Dear colleague,

When you heat a ruthenium film in an oxygen plasma, two things happen to the adsorbed oxygen: it forms volatile oxide faster, and it desorbs faster. If desorption has the larger activation energy and a large enough prefactor, the model below gives a single temperature of maximum etch rate, fixed by
\begin{equation}
\frac{k_d}{sJ_O}=\frac{E_r}{E_d-E_r}.
\label{peak}
\end{equation}
Here $k_d$ is the desorption rate constant, $sJ_O$ the adsorption rate per empty site, $E_r$ the activation energy of oxide formation and $E_d$ that of desorption. A larger oxygen flux moves the maximum to higher temperature. I derive both statements from five premises, and then work out what you can read from a measured peak.

\section*{Premises and conventions}

\begin{enumerate}
\item The surface carries $N_s$ equivalent sites per unit area. Each site is empty or holds one oxygen atom, and $\theta$ is the occupied fraction. A removed metal atom exposes the next one, so $N_s$ stays constant.
\item The plasma delivers $\Gamma_O$ oxygen atoms per unit area and time, hence $J_O=\Gamma_O/N_s$ atoms per site and time. An atom that meets an empty site sticks with probability $s$; one that meets an occupied site leaves again and changes nothing. Neither $s$ nor $\Gamma_O$ depends on the film temperature $T$.
\item An adsorbed atom desorbs, without taking metal along, at the rate $k_d=\nu_d\,e^{-E_d/k_BT}$.
\item Oxide formation is limited by a step that starts from one adsorbed atom and has the rate constant $k_r=\nu_r\,e^{-E_r/k_BT}$. Each event removes one metal atom and $n$ oxygen atoms from the adsorbed layer. The oxide leaves at once and does not return.
\item The energies $E_r$, $E_d$ and the prefactors $\nu_r$, $\nu_d$ are positive constants, independent of $T$ and $\theta$. The plasma acts on the surface through $\Gamma_O$ and in no other way.
\end{enumerate}

Energies are per particle. I write $\beta=1/(k_BT)$, so that heating the film lowers $\beta$. The etch rate $R$ counts metal atoms removed per site and time. An asterisk marks a value at the maximum.

\section*{Coverage}

Adsorption fills empty sites, while desorption and oxide formation empty occupied ones. The balance per site is therefore
\begin{equation}
\frac{d\theta}{dt}=sJ_O(1-\theta)-k_d\theta-nk_r\theta .
\label{balance}
\end{equation}
This equation is linear in $\theta$. With $K=sJ_O+k_d+nk_r$ and the initial coverage $\theta_0$, its solution at fixed temperature is
\begin{equation}
\theta(t)=\frac{sJ_O}{K}+\left(\theta_0-\frac{sJ_O}{K}\right)e^{-Kt}.
\label{time}
\end{equation}
The second term decays with the time constant $1/K$. Since $K>sJ_O$, this time is shorter than $1/(sJ_O)$ at every temperature. If you hold the film at one temperature for many times $1/(sJ_O)$, you measure the steady state
\begin{equation}
\theta=\frac{sJ_O}{sJ_O+k_d+nk_r}.
\label{theta}
\end{equation}

\section*{Etch rate}

By the fourth premise each occupied site starts a removal event at the rate $k_r$. Hence $R=k_r\theta$, or
\begin{equation}
R=\frac{k_r\,sJ_O}{sJ_O+k_d+nk_r}.
\label{rate}
\end{equation}
The reciprocal separates the contributions:
\begin{equation}
\frac1R=\frac1{k_r}+\frac{k_d}{k_r\,sJ_O}+\frac{n}{sJ_O}.
\label{recip}
\end{equation}
The first term is the time oxide formation takes on a full surface. The second is the delay caused by desorption. The third is the time needed to supply $n$ oxygen atoms, and it does not depend on temperature. Oxygen consumption by the etch reaction therefore lowers the rate without moving its maximum.

\section*{The maximum}

Inserting the two Arrhenius laws into (\ref{recip}) gives
\begin{equation}
\frac1R=\frac{1}{\nu_r}e^{E_r\beta}
+\frac{\nu_d}{\nu_r\,sJ_O}e^{-(E_d-E_r)\beta}+\frac{n}{sJ_O}.
\label{convex}
\end{equation}
The rate is largest where this function is smallest. Its first derivative is
\begin{equation}
\frac{d}{d\beta}\frac1R=\frac1{k_r}\left[E_r-(E_d-E_r)\frac{k_d}{sJ_O}\right],
\label{first}
\end{equation}
and its second derivative is
\begin{equation}
\frac{d^2}{d\beta^2}\frac1R=\frac1{k_r}\left[E_r^2+(E_d-E_r)^2\frac{k_d}{sJ_O}\right]>0 .
\label{second}
\end{equation}
The function is strictly convex, so it has at most one stationary point, and such a point is its minimum. Setting the bracket in (\ref{first}) to zero gives the peak condition (\ref{peak}).

Two requirements follow. First, if $E_d\le E_r$, the bracket is positive at every temperature. Then $1/R$ grows with $\beta$, and $R$ rises with temperature throughout, without a maximum. Second, $k_d$ stays below $\nu_d$ at finite temperature, so a maximum at finite positive temperature needs
\begin{equation}
E_d>E_r,\qquad \frac{\nu_d}{sJ_O}>\frac{E_r}{E_d-E_r}.
\label{exist}
\end{equation}
When both hold, $k_d$ rises continuously from zero towards $\nu_d$ on heating and passes the required value once.

Solving (\ref{peak}) for the temperature gives
\begin{equation}
T^*=\frac{E_d}{k_B\ln\!\left[\dfrac{\nu_d}{sJ_O}\,\dfrac{E_d-E_r}{E_r}\right]}.
\label{temperature}
\end{equation}
The prefactor $\nu_r$ is absent. A change that multiplies $k_r$ by a constant changes the height of the peak, but not its position.

\section*{What an Arrhenius plot shows}

The apparent activation energy is the negative slope of $\ln R$ against $\beta$. Since $-d\ln R/d\beta=R\,d(1/R)/d\beta$, equations (\ref{rate}) and (\ref{first}) give
\begin{equation}
E_{\rm app}=-\frac{d\ln R}{d\beta}
=\frac{E_r\,sJ_O-(E_d-E_r)k_d}{sJ_O+k_d+nk_r}.
\label{app}
\end{equation}
On the cold side, where $k_d$ and $nk_r$ are both small against $sJ_O$, this tends to $E_r$. The surface is then nearly full, and you see the oxide-forming step itself. On the hot side, where $k_d$ is large against both $sJ_O$ and $nk_r$, it tends to $-(E_d-E_r)$. The surface is then nearly empty, and heating removes oxygen faster than it speeds up the reaction. At the peak the two tendencies cancel, and $E_{\rm app}=0$.

\section*{Effect of the oxygen flux}

Suppose you sit at the maximum and raise $J_O$ at fixed temperature. The numerator of (\ref{app}) was zero; its positive term grows and its negative term stays as it was. The apparent activation energy becomes positive, so the rate now increases on further heating. The new maximum lies at a higher temperature.

The size of the shift follows from (\ref{temperature}). Differentiating with respect to $\ln J_O$ at constant $s$ gives
\begin{equation}
\frac{dT^*}{d\ln J_O}=\frac{k_BT^{*2}}{E_d}>0 .
\label{shift}
\end{equation}
For two fluxes $J_1$ and $J_2$ that both satisfy (\ref{exist}), subtracting the reciprocals of (\ref{temperature}) gives
\begin{equation}
\frac1{T_1^*}-\frac1{T_2^*}=\frac{k_B}{E_d}\ln\frac{J_2}{J_1}.
\label{twofluxes}
\end{equation}
This gives you a measurement of $E_d$ from two peak temperatures and one flux ratio. You need neither the absolute flux nor $s$, $N_s$ or the prefactors. The cold flank then supplies $E_r$ through (\ref{app}).

\section*{Height and width of the peak}

At the maximum, (\ref{peak}) gives $1+k_d^*/(sJ_O)=E_d/(E_d-E_r)$. Equation (\ref{recip}) becomes
\begin{equation}
\frac1{R^*}=\frac{E_d}{(E_d-E_r)\,k_r^*}+\frac{n}{sJ_O}.
\label{height}
\end{equation}
The value of $k_r^*$ follows by eliminating the temperature. Since $e^{-E_r\beta}=(k_d/\nu_d)^{E_r/E_d}$,
\begin{equation}
k_r^*=\nu_r\left[\frac{E_r}{E_d-E_r}\,\frac{sJ_O}{\nu_d}\right]^{E_r/E_d}.
\label{krstar}
\end{equation}
Both terms of (\ref{height}) fall when the flux rises, so the peak becomes higher as it moves. If $nk_r^*\ll sJ_O$, the first term dominates and $R^*\propto J_O^{E_r/E_d}$. The exponent lies below one because $E_r<E_d$.

The coverage at the peak is $\theta^*=R^*/k_r^*$, that is
\begin{equation}
\theta^*=\left[\frac{E_d}{E_d-E_r}+\frac{nk_r^*}{sJ_O}\right]^{-1}.
\label{thetastar}
\end{equation}
For the width, insert (\ref{peak}) into (\ref{second}). The bracket becomes $E_r^2+E_r(E_d-E_r)=E_rE_d$. Because the first derivative vanishes at the peak,
\begin{equation}
-\left.\frac{d^2\ln R}{d\beta^2}\right|_*
=R^*\left.\frac{d^2}{d\beta^2}\frac1R\right|_*
=E_rE_d\,\theta^* .
\label{curvature}
\end{equation}
With $d\beta/dT=-1/(k_BT^2)$, the Taylor expansion in temperature is
\begin{equation}
\ln\frac{R}{R^*}=-\frac{(T-T^*)^2}{2w^2}+O\!\left((T-T^*)^3\right),
\qquad
w=\frac{k_BT^{*2}}{\sqrt{E_rE_d\,\theta^*}} .
\label{width}
\end{equation}
The length $w$ on the temperature axis tells you how finely to space your runs around the maximum.

\section*{If the limiting step needs several oxygen atoms}

The fourth premise lets one adsorbed atom start the limiting step. Suppose instead that $m$ neighbouring atoms are needed, that they are distributed at random, and that oxide formation consumes little of the adsorbed oxygen. Then $R=k_r\theta^m$ with $\theta=sJ_O/(sJ_O+k_d)$, and
\begin{equation}
\frac{d\ln R}{d\beta}=-E_r+\frac{mE_d\,k_d}{sJ_O+k_d}.
\label{order}
\end{equation}
Setting this to zero gives
\begin{equation}
\frac{k_d}{sJ_O}=\frac{E_r}{mE_d-E_r},\qquad mE_d>E_r .
\label{orderpeak}
\end{equation}
For $m=1$ this is (\ref{peak}). A larger $m$ lowers the right-hand side and so moves the peak to lower temperature: the rate then responds more strongly to the loss of coverage. The flux relation (\ref{twofluxes}) keeps its form, because the right-hand side of (\ref{orderpeak}) contains no flux. Your value of $E_d$ from two peaks therefore does not require you to know $m$ under these premises.

\section*{Numerical illustration: a ruthenium film in a high-density oxygen plasma}

Take a model ruthenium film under an oxygen-atom flux of $\Gamma_O=$ 10000 nm$^{-2}$\,s$^{-1}$. All surface parameters are assumed, so the results belong to the model and are not measured properties of ruthenium:
\begin{itemize}
\item site density $N_s=$ 10 nm$^{-2}$ and sticking probability $s=$ 0.1;
\item desorption energy $E_d=$ 1.0 eV and prefactor $\nu_d=$ 10¹³ s$^{-1}$;
\item reaction energy $E_r=$ 0.6 eV and prefactor $\nu_r=$ 10⁷ s$^{-1}$;
\item product RuO$_4$, with all its oxygen drawn from the adsorbed layer, so $n=$ 4;
\item one metal atom per site in each layer, and a layer height $h=$ 0.2 nm, so that the surface recedes at the speed $v=hR$.
\end{itemize}

The adsorption rate per empty site is $sJ_O=$ 100 s$^{-1}$, and the coverage settles with a time constant below 0.0100 s. The peak condition (\ref{peak}) asks for $k_d/(sJ_O)=$ 1.50. Equation (\ref{temperature}) then gives
\begin{equation}
T^*=\text{465.6}\ \mathrm{K}.
\end{equation}
The table compares this temperature with a colder and a hotter film.

\begin{center}
\begin{tabular}{lllll}
$T$ (K) & $k_d/(sJ_O)$ & $\theta$ & $R$ (s$^{-1}$) & $v$ (nm/s)\\
\hline
420 & 0.100 & 0.889 & 0.561 & 0.112\\
465.6 & 1.50 & 0.380 & 1.22 & 0.244\\
520 & 20.3 & 0.0456 & 0.698 & 0.140
\end{tabular}
\end{center}

The colder film has more adsorbed oxygen but a slower reaction. The hotter film has a faster reaction but less oxygen. Both etch more slowly than the film at $T^*$. The width parameter from (\ref{width}) is $w=$ 39.1 K.

Now raise the oxygen flux by a factor of 10 and keep everything else fixed. The maximum moves to 513.0 K, a shift of 47.4 K, and the peak speed rises to 1.00 nm/s. Putting the two peak temperatures and the flux ratio into (\ref{twofluxes}) returns the desorption energy of 1 eV that went into the model.

The etch speed $v$ is plotted on a logarithmic scale against the film temperature, for the original flux $\Gamma_O=$ 10000 nm$^{-2}$\,s$^{-1}$ and for 10 times that flux, with the surface parameters held at the values listed above. The two curves nearly coincide on the cold side, where the surface is almost full, and separate on heating. With the larger flux the maximum is higher and lies at a higher temperature; the vertical lines mark the two values of $T^*$ from (\ref{temperature}).

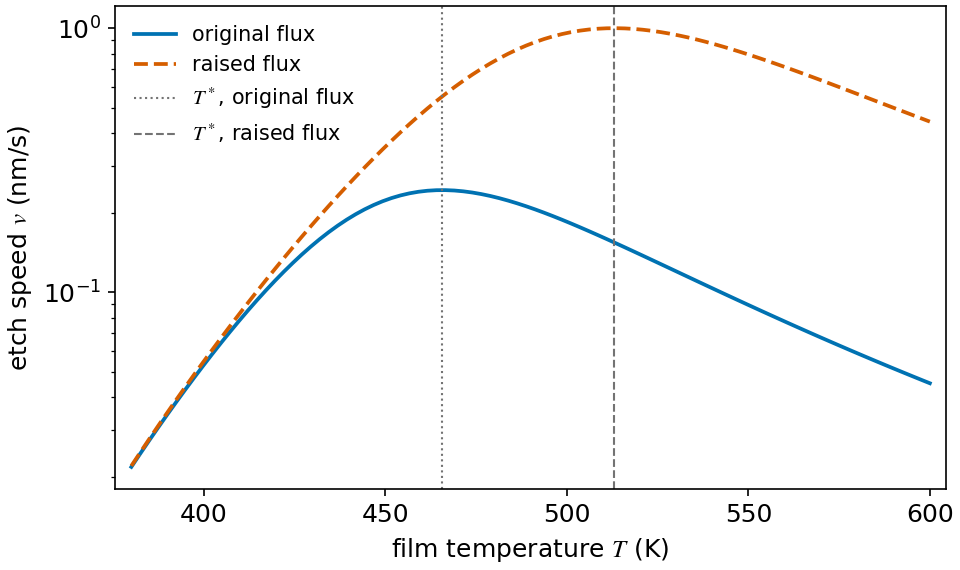

